## Appendix: Palladium membrane area for recycling hydrogen from a hydrogen–nitrogen exhaust

**Conventions.** A hydrogen–nitrogen mixture flows along one face of a palladium membrane. The molar flow of hydrogen molecules on the feed side is $n$, with inlet value $n_0$ and outlet value $n_1$. The molar flow of nitrogen is $I>0$. The coordinate $a$ is the membrane area passed since the inlet, and $A$ is the total area. Flux counts moles of H$_2$ per area and time, positive from feed to permeate.

**Premises.** The state is steady and isothermal. The gas is ideal, and the feed pressure $P$ is uniform. The membrane passes hydrogen alone. The feed side is in plug flow: composition is uniform over each cross-section, and there is no mixing along the flow. The gas at each membrane face has the composition of the bulk gas beside it. The permeate side is at vacuum, except where a permeate pressure $q$ is stated.

### Problem 1. Where the square root comes from

Hydrogen dissolves in palladium as atoms, through H$_2 \rightleftharpoons$ 2 H. Both faces are in equilibrium with the adjacent gas, the dissolved atoms form an ideal dilute solution, and their diffusion coefficient $D$ is constant. The membrane has thickness $L$. Find the flux for hydrogen partial pressures $p$ on the feed side and $q$ on the permeate side.

**Solution.** Equilibrium at a face requires $\mu_{\mathrm{H_2}}=2\mu_{\mathrm H}$. With reference pressure $p^\circ$ and reference concentration $c^\circ$,

$$\mu_{\mathrm{H_2}}^\circ+RT\ln\frac{p}{p^\circ}=2\mu_{\mathrm H}^\circ+2RT\ln\frac{c}{c^\circ}.$$

Solving for the atomic concentration gives Sieverts' law,

$$c=S\sqrt p,\qquad S=\frac{c^\circ}{\sqrt{p^\circ}}\exp\!\left(\frac{\mu_{\mathrm{H_2}}^\circ-2\mu_{\mathrm H}^\circ}{2RT}\right).$$

In the steady state with constant $D$, Fick's law gives a linear concentration profile. The flux of atoms is therefore $D\,(S\sqrt p-S\sqrt q)/L$. Two atoms make one molecule, so the molecular flux is

$$J=K\left(\sqrt p-\sqrt q\right),\qquad K=\frac{DS}{2L}.$$

For a vacuum permeate, $q=0$ and $J=K\sqrt p$. The square root expresses the splitting of each molecule into two atoms.

### Problem 2. The hydrogen balance along the membrane

Use $J=K\sqrt p$ to find the differential equation for $n(a)$, and write the area needed to lower the hydrogen flow from $n_0$ to $n_1>0$ as an integral.

**Solution.** Nitrogen does not pass the membrane, so $I$ is the same at every $a$. The mole fraction of hydrogen is $n/(n+I)$, and its partial pressure is

$$p=P\,\frac{n}{n+I}.$$

A strip of area $da$ removes the molar flow $J\,da$. Hence

$$\frac{dn}{da}=-K\sqrt P\,\sqrt{\frac{n}{n+I}}.$$

The combination $J_P=K\sqrt P$ is the flux that pure hydrogen at the feed pressure would give. For $n>0$ the variables separate:

$$A=\frac{1}{J_P}\int_{n_1}^{n_0}\sqrt{\frac{m+I}{m}}\;dm.$$

The integrand exceeds 1 for $I>0$. The area is therefore larger than $(n_0-n_1)/J_P$, the value for the same amount of hydrogen taken from a pure feed. The difference is the cost of dilution by nitrogen.

### Problem 3. The integral in closed form

Evaluate

$$G(n)=\int_0^n\sqrt{\frac{m+I}{m}}\;dm$$

and state the membrane area. Check the limit of pure hydrogen.

**Solution.** Substitute $m=I\sinh^2u$ with $u\ge 0$. Then

$$dm=2I\sinh u\cosh u\,du,\qquad \sqrt{\frac{m+I}{m}}=\frac{\cosh u}{\sinh u}.$$

The factor $\sinh u$ cancels, and with it the singularity at $m=0$. With $U=\operatorname{asinh}\sqrt{n/I}$,

$$G(n)=2I\int_0^U\cosh^2u\,du=I\,(U+\sinh U\cosh U).$$

Since $\sinh U=\sqrt{n/I}$ and $\cosh U=\sqrt{(n+I)/I}$, this is

$$G(n)=\sqrt{n(n+I)}+I\operatorname{asinh}\sqrt{\frac nI}.$$

The area follows as

$$\boxed{A=\frac{G(n_0)-G(n_1)}{K\sqrt P}}$$

For the limit $I\to0$, use $0\le\operatorname{asinh}x\le x$ for $x\ge0$. The second term of $G$ then lies between 0 and $\sqrt{nI}$, so it vanishes, and $G(n)\to n$. The area becomes $(n_0-n_1)/(K\sqrt P)$, as a constant flux $K\sqrt P$ requires.

### Problem 4. Complete recovery

(a) Show that a finite area removes all the hydrogen. (b) Find how $n$ approaches zero. (c) Compare with a membrane whose flux is proportional to the partial pressure, $J=K'p$.

**Solution.** (a) From the closed form, $G(0)=0$. Complete recovery needs

$$A_*=\frac{G(n_0)}{K\sqrt P},$$

which is finite. For $a>A_*$ the solution continues as $n=0$.

(b) At a position $a<A_*$, the area still ahead satisfies $J_P(A_*-a)=G(n)$. For $m\ge 0$,

$$\sqrt I\le\sqrt{I+m}\le\sqrt I+\frac{m}{2\sqrt I}.$$

Dividing by $\sqrt m$ and integrating from 0 to $n$ gives

$$2\sqrt{In}\;\le\;G(n)\;\le\;2\sqrt{In}\left(1+\frac{n}{6I}\right).$$

Both bounds have the same leading term as $n\to0$. Therefore

$$n\simeq\frac{J_P^2\,(A_*-a)^2}{4I}\qquad(a\to A_*),$$

and the right-hand side is an upper bound on $n$ for every $a$ between 0 and $A_*$. The hydrogen flow ends as a parabola that touches zero with zero slope. Halving a small remaining area ahead of $A_*$ lowers the remaining hydrogen flow to one quarter in this limit.

(c) With $J=K'p$ the balance is $dn/da=-K'P\,n/(n+I)$, and

$$A'=\frac{1}{K'P}\int_{n_1}^{n_0}\frac{m+I}{m}\,dm=\frac{1}{K'P}\left[n_0-n_1+I\ln\frac{n_0}{n_1}\right].$$

This grows without bound as $n_1\to0$. The two cases differ in the integrand near $m=0$: it grows as $m^{-1/2}$ for the square-root law, which is integrable, and as $m^{-1}$ for the linear law, which is not. The finite area for complete recovery thus rests on the square-root law together with the vacuum permeate.

### Problem 5. A permeate pressure above zero

The permeate is pure hydrogen at a uniform pressure $q$ with $0<q<P$. Find the lowest hydrogen flow that the feed side can approach, and bound the area needed for an outlet flow $n_1$ above it.

**Solution.** The flux is now $K(\sqrt p-\sqrt q)$. It vanishes when $p=q$, that is, when $Pn/(n+I)=q$. This gives

$$n_q=\frac{I\,q}{P-q}.$$

Let $n_0>n_1>n_q$. Define $s=\sqrt{n/(n+I)}$, the square root of the hydrogen mole fraction, and $r=\sqrt{q/P}$. Then

$$n=\frac{I s^2}{1-s^2},\qquad dn=\frac{2Is}{(1-s^2)^2}\,ds,$$

and the balance $dn/da=-J_P(s-r)$ gives

$$A_q=\frac{2I}{J_P}\int_{s_1}^{s_0}\frac{s}{(1-s^2)^2\,(s-r)}\,ds.$$

For $r<s<1$ the factor $s/(1-s^2)^2$ is larger than $r$, so

$$A_q>\frac{2Ir}{J_P}\ln\frac{s_0-r}{s_1-r}.$$

The area diverges as $s_1\to r$. The flow $n_q$ is approached but not reached with a finite area, and complete recovery requires $q=0$ under the present premises.

Setting $r=0$ in the integral returns the vacuum area $A$. The integrand for $r>0$ is the vacuum integrand times $s/(s-r)$, which decreases with $s$. Hence

$$\frac{s_0}{s_0-r}\,A\;<\;A_q\;<\;\frac{s_1}{s_1-r}\,A.$$

The outlet, where the hydrogen mole fraction is lowest, sets the upper bound.

### Problem 6. Sizing the membrane for an annealing exhaust

A model annealing furnace releases 0.006 mol/s of hydrogen and 0.014 mol/s of nitrogen. The exhaust is compressed to 2 × 10⁵ Pa and led over a palladium membrane. The membrane has an assumed flux of 0.3 mol m$^{-2}$ s$^{-1}$ for pure hydrogen at an assumed reference pressure of 10⁵ Pa against vacuum.

(a) Find the area for a recovery of 95 percent and for complete recovery. (b) Find the area for 95 percent when the permeate pressure is 500 Pa.

**Solution.** (a) The reference values fix $K=J_{\mathrm{ref}}/\sqrt{p_{\mathrm{ref}}}$, so

$$J_P=K\sqrt P=J_{\mathrm{ref}}\sqrt{\frac{P}{p_{\mathrm{ref}}}}.$$

This equals 0.424 mol m$^{-2}$ s$^{-1}$. The inlet value is $G(n_0)$ = 0.0196 mol/s. For 95 percent recovery, $n_1$ = 3.00 × 10⁻⁴ mol/s and $G(n_1)$ = 0.00411 mol/s. The boxed formula gives

$A$ = 364 cm$^2$.

Complete recovery needs $A_*$ = 461 cm$^2$. The same formula gives the other rows of the table.

| Recovery (percent) | Outlet hydrogen (mol/s) | Outlet mole fraction of hydrogen (percent) | Area (cm²) |
|---|---|---|---|
| 50 | 0.00300 | 17.6 | 145 |
| 80 | 0.00120 | 7.89 | 265 |
| 95 | 3.00 × 10⁻⁴ | 2.10 | 364 |
| 99 | 6.00 × 10⁻⁵ | 0.427 | 418 |
| complete | 0 | 0 | 461 |

The step from 95 percent to complete recovery takes 21.0 percent of the full area $A_*$.

(b) The permeate pressure gives $r$ = 0.0500. The lowest flow that can be approached is $n_q$ = 3.51 × 10⁻⁵ mol/s, which corresponds to a recovery limit of 99.4 percent. The target of 95 percent lies below this limit. Numerical integration of the expression for $A_q$ gives

$A_q$ = 433 cm$^2$,

which is 1.19 times the vacuum value. The bounds of Problem 5 place this factor between 1.10 and 1.53.

As less hydrogen is left in the exhaust, the area for a vacuum permeate levels off below $A_*$, while the area for $q$ = 500 Pa crosses $A_*$ and then climbs ever more steeply towards its limit at 0.585 percent of the feed. Both areas are plotted against the fraction of the hydrogen feed left at the outlet, with $n_0$ = 0.006 mol/s, $I$ = 0.014 mol/s and $J_P$ = 0.424 mol m$^{-2}$ s$^{-1}$ held fixed.

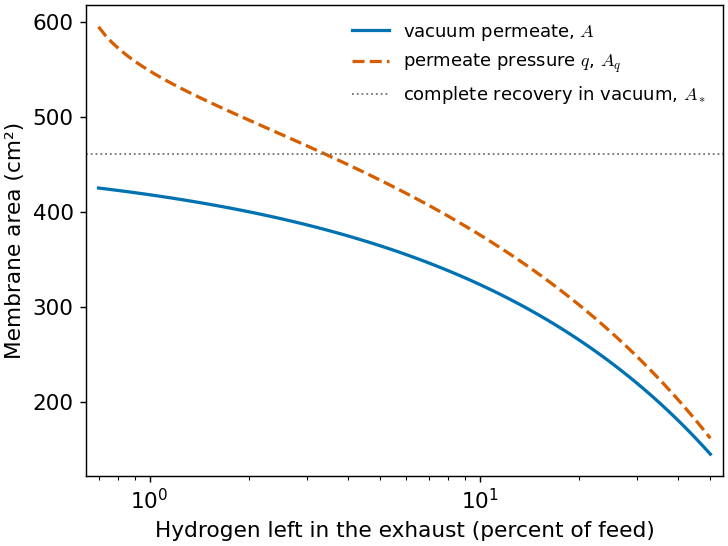

### Problem 7. Accounting for recovered and released hydrogen

The membrane of area $A$ from Problem 6(a) is installed, with a vacuum permeate. (a) Find the masses of hydrogen recovered and left in the exhaust during 86400 s of operation. (b) The hydrogen feed rises to 0.009 mol/s, while $I$, $P$, $K$ and $A$ stay the same. Find the new outlet flow. (c) Show that the recovered fraction falls whenever the hydrogen feed rises in this way.

**Solution.** (a) A molar flow $n$ carries the mass $n N_{\mathrm A} m_{\mathrm{H_2}} t$ in the time $t$, with the molecular mass $m_{\mathrm{H_2}}$ = 2.016 amu. The recovered mass is 0.993 kg. The mass left in the exhaust is 52.3 g.

(b) Let primes denote the new flows. The area is fixed, so the new outlet flow obeys

$$G(n_1')=G(n_0')-K\sqrt P\,A.$$

$G$ increases with $n$, so this equation has one root. It is $n_1'$ = 0.00146 mol/s. The hydrogen feed has risen by a factor of 1.50, and the hydrogen left in the exhaust by a factor of 4.88. The recovery is now 83.7 percent, and the exhaust carries 255 g of hydrogen in the same time. An account that kept the recovery at 95 percent would enter 78.4 g.

(c) At fixed area, $G(n_0)-G(n_1)$ is constant. Differentiation with $G'(n)=\sqrt{(n+I)/n}$ gives, for $n_1>0$,

$$\frac{d\ln n_1}{d\ln n_0}=\frac{n_0\,G'(n_0)}{n_1\,G'(n_1)}=\sqrt{\frac{n_0(n_0+I)}{n_1(n_1+I)}}>1,$$

because $n_0>n_1$. The outlet flow rises by a larger factor than the feed, so $n_1/n_0$ rises and the recovered fraction $1-n_1/n_0$ falls. For a membrane of fixed area, the released hydrogen therefore has to be computed from $G$ at each feed condition.